\section*{Positivity threshold of the Joy--Luo stopping correction}

\subsection*{Premises and data}

A nonrelativistic electron of kinetic energy $E$ slows down continuously in a homogeneous medium with $n$ atoms per unit volume, atomic number $Z$ and mean excitation energy $J$. The stopping power is the loss per unit path length, $S=-\mathrm{d}E/\mathrm{d}s$, so $S>0$ means that the medium receives energy. With $q_e$ the elementary charge, we write $e^2=q_e^2/(4\pi\varepsilon_0)=1.440$ eV\,nm; the base of natural logarithms is written $\exp(1)$. The Bethe formula for electrons is
\begin{equation}\label{eq:bethe}
S_B=\frac{2\pi e^4nZ}{E}\ln\frac{\gamma E}{J},\qquad \gamma=\sqrt{\frac{\exp(1)}{2}}=1.166.
\end{equation}
The Joy--Luo correction replaces $J$ by $J/(1+kJ/E)$, where $k\ge0$ is a constant independent of $E$. This gives
\begin{equation}\label{eq:jl}
S=\frac{2\pi e^4nZ}{E}\ln\left[\gamma\left(\frac{E}{J}+k\right)\right].
\end{equation}
Equation \eqref{eq:jl} is taken as the definition of the model for every $E>0$, and the results below are statements about this model.

For numbers, take electrons of initial energy $E_0=300$ eV in a model metal with the atomic number of aluminium, $Z=13$, an assumed density $n=60$ nm$^{-3}$ and an assumed $J=160$ eV. Two assumed values of the constant, $k_1=0.8$ and $k_2=0.9$, are compared with the threshold value. All numerical results belong to this model metal.

\subsection*{Question 1. Dimensional analysis}

\emph{Find the scales of energy, stopping power and length, and reduce the law to dimensionless form.}

\textbf{Solution.} The five quantities $S$, $E$, $J$, $nZ$ and $e^2$ involve two dimensions, energy and length. They form three independent dimensionless groups, which may be chosen as $SJ/(nZe^4)$, $E/J$ and $nZe^6/J^3$. If the loss is proportional to the electron density $nZ$, the first group cannot depend on the third. Hence $S$ is $nZe^4/J$ times a function of $E/J$ and $k$. To absorb the numerical factors, define
\begin{equation}\label{eq:scales}
E_*=\frac{J}{\gamma},\qquad S_0=2\pi e^4nZ\,\frac{\gamma}{J},\qquad L=\frac{E_*}{S_0}=\frac{J^2}{2\pi\gamma^2e^4nZ}.
\end{equation}
With $x=E/E_*$ and $a=\gamma k$, Eq.~\eqref{eq:jl} becomes
\begin{equation}\label{eq:f}
S=S_0f(x,a),\qquad f(x,a)=\frac{\ln(x+a)}{x}.
\end{equation}
At fixed $x$ and $a$, energies scale as $J$, stopping powers as $nZ/J$ and path lengths as $J^2/(nZ)$. The model metal has $E_*=137$ eV, $S_0=74.0$ eV/nm and $L=1.85$ nm, and the initial energy corresponds to $x_0=2.19$.

\subsection*{Question 2. The threshold}

\emph{For which $k$ is $S$ positive at every energy? Find the limit of $S$ as $E\to0$ in the marginal case.}

\textbf{Solution.} Since $x>0$, the sign of $f$ is that of the logarithm, which is positive when $x>1-a$. If $a\ge1$, every $x>0$ satisfies this inequality. If $a<1$, it fails on the interval $0<x\le1-a$. Therefore
\begin{equation}\label{eq:threshold}
S>0\ \text{for every}\ E>0\quad\Longleftrightarrow\quad k\ge k_c=\frac{1}{\gamma}=0.858.
\end{equation}
Below the threshold, $S$ vanishes at
\begin{equation}\label{eq:zero}
E_z=(1-a)E_*=J(k_c-k)
\end{equation}
and is negative at lower energies. The uncorrected formula, $k=0$, has its zero at $E_*$. The value $k_1<k_c$ moves the zero to $9.24$ eV, and $k_2>k_c$ removes it.

At $k=k_c$ we have $f=\ln(1+x)/x$, which tends to the derivative of the logarithm at unit argument, namely 1. Thus
\begin{equation}\label{eq:limit}
\lim_{E\to0}S\big|_{k=k_c}=S_0=2\pi e^4nZ\,\frac{\gamma}{J}.
\end{equation}

\subsection*{Question 3. Low energy and large $k$}

\emph{Expand the law for $E\ll kJ$ and locate the crossover near the threshold.}

\textbf{Solution.} For $a>0$ write $\ln(x+a)=\ln a+\ln(1+x/a)$. The series in $x/a=E/(kJ)$ converges for $E<kJ$ and gives
\begin{equation}\label{eq:low}
f=\frac{\ln a}{x}+\frac1a-\frac{x}{2a^2}+O\!\left(\frac{x^2}{a^3}\right).
\end{equation}
This is also the expansion for large $k$ at fixed energy, where $S$ grows as $\ln(\gamma k)$ with the leading correction $E/(kJ)$ added to the logarithm.

The pole in Eq.~\eqref{eq:low} has the sign of $\ln a$. As $E\to0$, the stopping power tends to $-\infty$ below the threshold and to $+\infty$ above it, so $k_c$ is the single value with a finite limit. There
\begin{equation}\label{eq:lowc}
f(x,1)=1-\frac{x}{2}+\frac{x^2}{3}+O(x^3).
\end{equation}

Let $\delta=a-1=\gamma(k-k_c)$ measure the distance from the threshold. For $0<|\ln a|<1$ the pole and the constant term have equal magnitude at a point inside the interval of convergence,
\begin{equation}\label{eq:cross}
x_\times=a|\ln a|=|\delta|\left[1+\frac{\delta}{2}+O(\delta^2)\right].
\end{equation}
The crossover energy $E_\times=x_\times E_*$ is thus $J|k-k_c|$ to leading order. It equals $8.92$ eV for $k_1$ and $6.92$ eV for $k_2$.

To resolve this region, put $x=|\delta|y$ and let $\sigma$ be the sign of $\delta$. Expanding $\ln[1+|\delta|(y+\sigma)]$ at fixed $y$ gives
\begin{equation}\label{eq:scaling}
f=\left(1+\frac{\sigma}{y}\right)\left[1-\frac{|\delta|}{2}(y+\sigma)+O(\delta^2)\right].
\end{equation}
As $\delta\to0$, the curves collapse onto the two branches $1\pm1/y$. A plateau $S\approx S_0$ therefore occupies the window $J|k-k_c|\ll E\ll E_*$. The limits do not commute: taking $\delta\to0$ first and then $x\to0$ gives $f\to1$, whereas $x\to0$ at fixed $\delta\ne0$ gives a divergence.

\subsection*{Question 4. High energy and small $k$}

\emph{Show how the Bethe formula is recovered, and find the energy at which the correction has fallen to a fraction $\eta$ of it.}

\textbf{Solution.} Now write $\ln(x+a)=\ln x+\ln(1+a/x)$. The series in $a/x=kJ/E$ converges for $E>kJ$, so $E=kJ$ separates the two expansions; at the threshold this energy is $E_*$. The result is
\begin{equation}\label{eq:high}
f=\frac1x\left[\ln x+\frac ax-\frac{a^2}{2x^2}+O\!\left(\frac{a^3}{x^3}\right)\right].
\end{equation}
The first term is Eq.~\eqref{eq:bethe}. The leading correction, $S-S_B\approx2\pi e^4nZ\,kJ/E^2$, is linear in $k$, so the same series covers small $k$ at fixed energy.

For $x>1$ and $a>0$ the relative correction is
\begin{equation}\label{eq:rel}
r=\frac{S-S_B}{S_B}=\frac{\ln(1+a/x)}{\ln x}.
\end{equation}
Its numerator decreases and its denominator increases with $x$, so $r$ falls monotonically from infinity to zero, and $r=\eta$ has one root $x_\eta$. Keeping the leading term of the numerator gives $x\ln x=a/\eta$. In terms of the principal branch of the Lambert function, defined by $W(z)\exp W(z)=z$ with $W\ge-1$,
\begin{equation}\label{eq:eta}
x_\eta\approx\frac{a/\eta}{W(a/\eta)}.
\end{equation}
This estimate is an upper bound, because $\ln(1+a/x)<a/x$. At $k=k_c$ and $\eta=0.1$, the root of Eq.~\eqref{eq:rel} lies at $745$ eV and the estimate at $786$ eV. For $\eta=0.01$ the two energies are $4.00$ keV and $4.05$ keV.

\subsection*{Question 5. The maximum}

\emph{Decide when $S$ has a maximum, and follow it as $k\to0$ and as $k\to k_c$.}

\textbf{Solution.} Differentiation gives
\begin{equation}\label{eq:slope}
x^2\frac{\partial f}{\partial x}=p(x)=\frac{x}{x+a}-\ln(x+a),\qquad p'(x)=-\frac{x}{(x+a)^2}<0.
\end{equation}
The function $p$ decreases from $-\ln a$ at $x=0$ (from $+\infty$ if $a=0$) to $-\infty$. For $a\ge1$ it is negative at every $x>0$, so $S$ decreases strictly with energy. In particular $S<S_0$ at the threshold, and $S$ passes through $S_0/2$ once, at $345$ eV. For $a<1$, $p$ has one zero, which is a maximum of $S$. Within Eq.~\eqref{eq:jl}, positivity at all energies and a maximum at a nonzero energy therefore exclude each other.

Stopping powers below, at and above the threshold are compared in the figure, which shows Eq.~\eqref{eq:jl} against energy for $k_1=0.8$, $k_c=0.858$ and $k_2=0.9$ in the model metal with $J=160$ eV. The three curves nearly coincide at high energy but separate as the electron slows down. For $k_1$ the stopping power passes through a maximum and turns negative below $E_z=9.24$ eV, at $k_c$ it rises towards the finite limit $S_0=74.0$ eV/nm, and for $k_2$ it grows without bound.

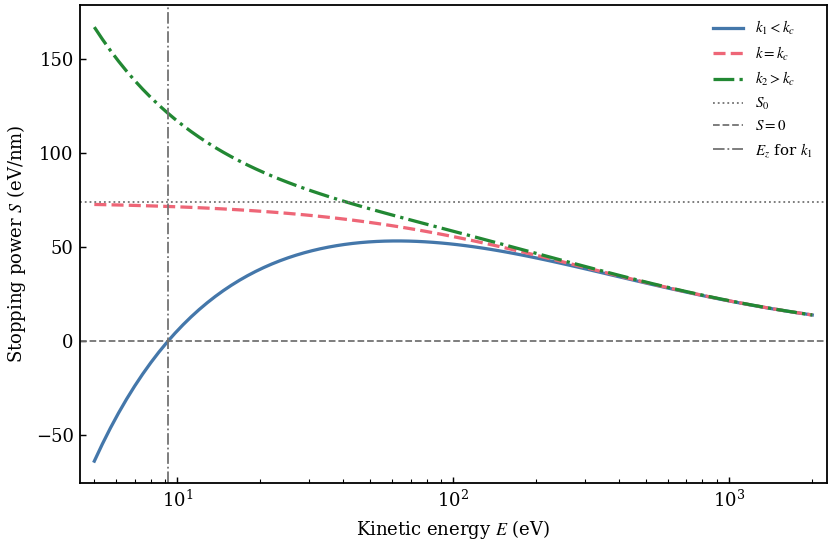

At the maximum put $u=x_m+a$. The condition $p=0$ reads $\ln u=x_m/u$, which implies $u>1$, $f_m=1/u$ and $u(1-\ln u)=a$. The substitution $u=\exp(1+w)$ turns the last relation into $w\exp w=-a\exp(-1)$ with $w>-1$. Hence
\begin{equation}\label{eq:max}
u=\exp\left[1+W\bigl(-a\exp(-1)\bigr)\right],\qquad x_m=u-a,\qquad f_m=\frac1u.
\end{equation}
For small $a$, $W(z)=z+O(z^2)$ gives $u=\exp(1)-a+O(a^2)$, so that
\begin{equation}\label{eq:maxsmall}
x_m=\exp(1)-2a+O(a^2),\qquad f_m=\exp(-1)\left[1+a\exp(-1)+O(a^2)\right].
\end{equation}
Near the threshold put $\mu=1-a=-\delta>0$ and $u=1+v$. The condition becomes $v^2/2-v^3/6+O(v^4)=\mu$, whose solution is $v=\sqrt{2\mu}+\mu/3+O(\mu^{3/2})$. Since $x_m=v+\mu$ and $f_m=1/(1+v)$,
\begin{equation}\label{eq:maxnear}
x_m=\sqrt{2\mu}+\frac{4\mu}{3}+O(\mu^{3/2}),\qquad f_m=1-\sqrt{2\mu}+\frac{5\mu}{3}+O(\mu^{3/2}).
\end{equation}
The zero of $S$ approaches the origin linearly in $k_c-k$, while the maximum approaches it as the square root and its height tends to $S_0$.

For $k=0$ the maximum lies at $373$ eV, above $E_0$. For $k_1$ it lies below $E_0$, at $62.6$ eV, with height $53.3$ eV/nm. The truncated expansions \eqref{eq:maxnear} give $62.7$ eV and $55.2$ eV/nm.

\subsection*{Question 6. Path length}

\emph{Find the path needed to slow down from $x_0$ to $x_1$, and examine the range, the path to zero energy, on both sides of the threshold.}

\textbf{Solution.} Suppose $f>0$ between $x_1$ and $x_0$, and integrate $\mathrm{d}s=-L\,\mathrm{d}x/f$. The substitution $t=\ln(x+a)$ turns the integrand into $[\exp(2t)-a\exp t]/t$. With the exponential integral $\mathrm{Ei}$, whose derivative is $\exp(t)/t$,
\begin{equation}\label{eq:path}
s=L\int_{x_1}^{x_0}\frac{x\,\mathrm{d}x}{\ln(x+a)}=L\,[G(t_0)-G(t_1)],\qquad G(t)=\mathrm{Ei}(2t)-a\,\mathrm{Ei}(t),
\end{equation}
where $t_i=\ln(x_i+a)$. For small positive $t$, $\mathrm{Ei}(t)=C+\ln t+t+O(t^2)$, with $C$ Euler's constant. Consequently
\begin{equation}\label{eq:G}
G(t)=\ln2-\delta\,(C+\ln t)+(1-\delta)\,t+O(t^2).
\end{equation}

\emph{At the threshold} the logarithmic term drops out. With $t_c=\ln(1+x_0)$, the range is
\begin{equation}\label{eq:Rc}
R_c=L\left[\mathrm{Ei}(2t_c)-\mathrm{Ei}(t_c)-\ln2\right].
\end{equation}
Integrating $x/\ln(1+x)=1+x/2-x^2/12+O(x^3)$ gives, for small $x_0$,
\begin{equation}\label{eq:Rsmall}
R_c=L\left[x_0+\frac{x_0^2}{4}-\frac{x_0^3}{36}+O(x_0^4)\right].
\end{equation}
The leading term is $E_0/S_0$, linear in the energy.

\emph{Above the threshold} the lower limit is $t_1=\ln a>0$, and the range $R$ is finite. When $x_0$ is small compared with both $a$ and $a\ln a$, Eq.~\eqref{eq:low} gives a quadratic law,
\begin{equation}\label{eq:Rabove}
R=\frac{Lx_0^2}{2\ln a}\left[1-\frac{2x_0}{3a\ln a}+O(x_0^2)\right].
\end{equation}
For small $\delta$ at fixed $x_0$, the upper term $G(t_0)$ changes from its threshold value by $\delta\,[x_0/t_c-\mathrm{Ei}(t_c)]$ to first order. By Eq.~\eqref{eq:G}, the lower term is $\ln2-\delta(C+\ln\delta-1)+O(\delta^2)$. Subtraction gives
\begin{equation}\label{eq:Rdelta}
R=R_c+L\,\delta\left[\ln\delta+C-1+\frac{x_0}{t_c}-\mathrm{Ei}(t_c)\right]+O(\delta^2).
\end{equation}
The range is continuous as $k$ decreases to $k_c$, but its slope with respect to $k$ diverges logarithmically.

\emph{Below the threshold}, an electron starting above $E_z$ has $t\to0$ as $x\to\mu$, with $t\approx x-\mu$. Equation \eqref{eq:G} then gives $s\approx-\mu L\ln(x-\mu)+\text{constant}$, or
\begin{equation}\label{eq:approach}
E-E_z\propto\exp\left(-\frac{s}{\mu L}\right)\qquad(s\to\infty).
\end{equation}
The electron does not reach $E_z$ on any finite path, and the energy deposited tends to $E_0-E_z$. Thus $k\ge k_c$ is also the condition for the whole initial energy to be deposited.

\emph{At high initial energy}, for fixed $a$ and a fixed end point reached on a finite path, the term $\mathrm{Ei}(2t_0)$ dominates Eq.~\eqref{eq:path}. Integration by parts gives $\mathrm{Ei}(z)=[\exp(z)/z]\,[1+1/z+O(z^{-2})]$ for large $z$, so
\begin{equation}\label{eq:Rlarge}
s=\frac{E_0^2}{4\pi e^4nZ\ln x_0}\left[1+\frac{1}{2\ln x_0}+O\!\left(\frac{1}{\ln^2x_0}\right)\right].
\end{equation}
Neither of the two displayed terms contains $k$.

\subsection*{Question 7. Numbers and sensitivities}

\emph{Place the initial energy among these regimes, and find how strongly the results depend on $k$ and $J$.}

\textbf{Solution.} Equations \eqref{eq:f} and \eqref{eq:path} give the following values.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $k_1$ & $k_c$ & $k_2$\\
\hline
$a=\gamma k$ & $0.9327$ & $1$ & $1.049$\\
$S$ at $300$ eV (eV/nm) & $38.5$ & $39.3$ & $39.8$\\
$S$ at $20$ eV (eV/nm) & $38.3$ & $69.1$ & $90.5$\\
$S$ at $5$ eV (eV/nm) & $-63.8$ & $72.7$ & $167$\\
Path from $E_0$ to $20$ eV (nm) & $6.09$ & $5.67$ & $5.44$\\
\hline
\end{tabular}
\end{center}

In all three cases $E_0>kJ$, so the initial energy lies in the domain of the series \eqref{eq:high}. At the threshold its first term gives $S_B=26.5$ eV/nm and its first two terms give $42.0$ eV/nm, against the full value $39.3$ eV/nm. The Joy--Luo correction raises the stopping power at $E_0$ by $48.2$\,\% of the Bethe value.

Logarithmic differentiation of Eq.~\eqref{eq:jl} at fixed $E$ gives
\begin{equation}\label{eq:sens}
\frac{\partial\ln S}{\partial k}=\frac{\gamma}{(x+a)\ln(x+a)},\qquad
\frac{\partial\ln S}{\partial\ln J}=-\frac{x}{(x+a)\ln(x+a)}.
\end{equation}
At $E_0$ and $k_c$ these equal $0.316$ and $-0.592$. At the threshold, the second tends to $-1$ as $E\to0$, in agreement with $S_0\propto1/J$, while the first diverges as $J/E$. Accordingly, the stopping powers for $k_1$ and $k_2$ differ at $E_0$ by $3.2$\,\% of the threshold value, whereas at $5$ eV they have opposite signs.

The range at the threshold is $R_c=5.95$ nm. For $k_2$ it shortens to $5.59$ nm, for which the expansion \eqref{eq:Rdelta} gives $5.59$ nm. For $k_1$ the energy approaches $E_z=9.24$ eV with a decay length $\mu L=0.125$ nm, and $3.08$\,\% of the initial energy remains undeposited.